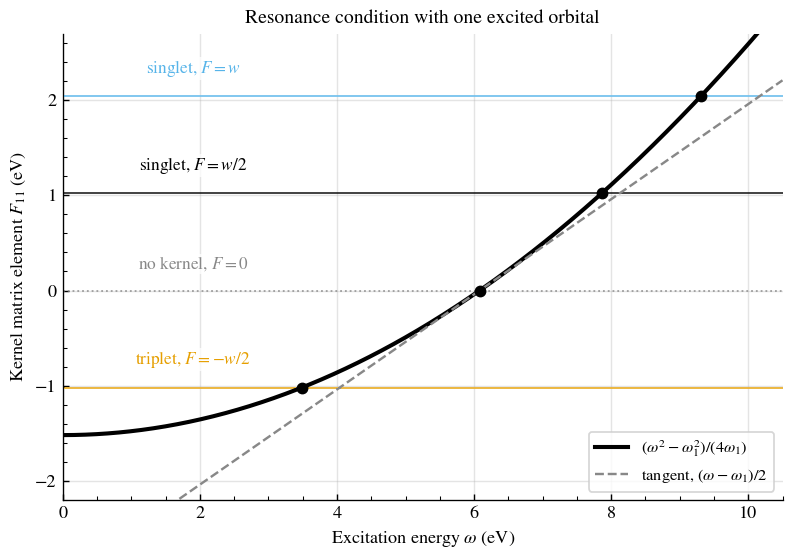

Two electrons sit in a short model wire, both in the lowest orbital $\phi$. One empty orbital $\phi_1$ is kept, an energy $\omega_1$ above it. The figure answers one question: at which frequencies can the electrons oscillate with nothing driving them from outside?

**Step 1: the response to a push.** Apply a weak potential oscillating as $\cos\omega t$, and let $v$ be its matrix element between $\phi$ and $\phi_1$. It mixes a little $\phi_1$ into $\phi$, and the density changes by $x\,\phi\phi_1\cos\omega t$. First-order perturbation theory, in atomic units, gives

$$x = 2v\left[\frac{1}{\omega-\omega_1}-\frac{1}{\omega+\omega_1}\right]=\frac{4\omega_1 v}{\omega^2-\omega_1^2}.$$

The sign of $x/v$ changes at the gap. Below it, electrons gather where the potential is low. Above it, they lag by half a cycle and gather where it is high.

**Step 2: the push comes from the electrons.** A density change alters the potential that the electrons feel. The kernel $F$ measures by how much, and its matrix element $F_{11}$, taken with $\phi\phi_1$ on both sides, gives $v=F_{11}x$. An oscillation sustains itself when this $v$ is the one that produced $x$:

$$F_{11}=\frac{\omega^2-\omega_1^2}{4\omega_1}.$$

This is the thick black curve. It states the feedback that an oscillation at $\omega$ needs. Its zero, at the dotted line, marks the gap itself, where no feedback is required. To the left, the feedback must be negative, so that gathering electrons deepen the well that attracts them. To the right, it must be positive: the electrons build a hill, and their half-cycle lag keeps the motion going.

**Step 3: the feedback available.** The horizontal lines show what the interaction $w$ supplies. They are flat because these kernels act without delay, so they are the same at every frequency.

- In a singlet excitation the total density oscillates. The electrostatic response contributes $w$. For two electrons in one orbital, exchange contributes $-w/2$, removing each electron's action on itself. The sum is $w/2$, the black line.
- In a triplet excitation the two spin densities move oppositely and the total density stays still. The electrostatic part drops out and only $-w/2$ remains, the gold line. Here $x$ describes the spin density.
- The blue line shows a singlet whose exchange kernel has been left out, with the gap unchanged.

Each dot is a place where supply meets need. The gold and black lines lie equally far from zero, yet their dots are not equally far from the gap. Compare the two horizontal distances: the triplet has moved further.

**Step 4: where the asymmetry comes from.** Keep only the first fraction in Step 1, the one that blows up at the gap. The condition becomes $F_{11}=(\omega-\omega_1)/2$, the dashed tangent, on which opposite kernels give opposite shifts. The second fraction adds

$$\frac{(\omega-\omega_1)^2}{4\omega_1}$$

to the feedback needed. This is never negative, so the curve lies above the tangent on both sides, and both the singlet and the triplet end up lower in energy than the dashed line would put them. The triplet is displaced more because the curve is flatter there. Its slope is $\omega/(2\omega_1)$, so a small change in the kernel moves an excitation by

$$\delta\omega=\frac{2\omega_1}{\omega}\,\delta F_{11}.$$

The lower the excitation already is, the more strongly it reacts.

**Step 5: an estimate beyond the plotted points.** How much stronger could the triplet kernel become before its excitation energy reached zero? Hold the orbitals and the gap fixed, and slide the gold line downwards. Its crossing moves left until the line touches the bottom of the curve, at $\omega=0$. The formula puts that floor at $-\omega_1/4$, which you can check at the left edge. Divide the depth of the floor by the present depth of the gold line: the answer is about 1.5.

The approach to zero is not uniform. Measured from the floor, the curve is a pure parabola,

$$\omega^2=4\omega_1\left(F_{11}+\frac{\omega_1}{4}\right),$$

so the triplet energy follows the square root of the clearance between line and floor. Strengthening the kernel by about a quarter uses up half the clearance and divides the energy by $\sqrt2$. From the gold dot, that takes you to roughly 2.5 eV. Another quarter of the original strength removes all the rest.

Below the floor, $\omega^2$ is negative. A small separation of the spins then grows instead of oscillating, and the state with both electrons in one orbital is unstable. This threshold belongs to the exchange-only description with one excited orbital. Solving the full two-electron problem on the same grid, correlation included, places the triplet at 4.33 eV, well to the right of the gold line's dot, so the factor of 1.5 tells how close this mean-field description is to failing, not how close the real pair is to a transition.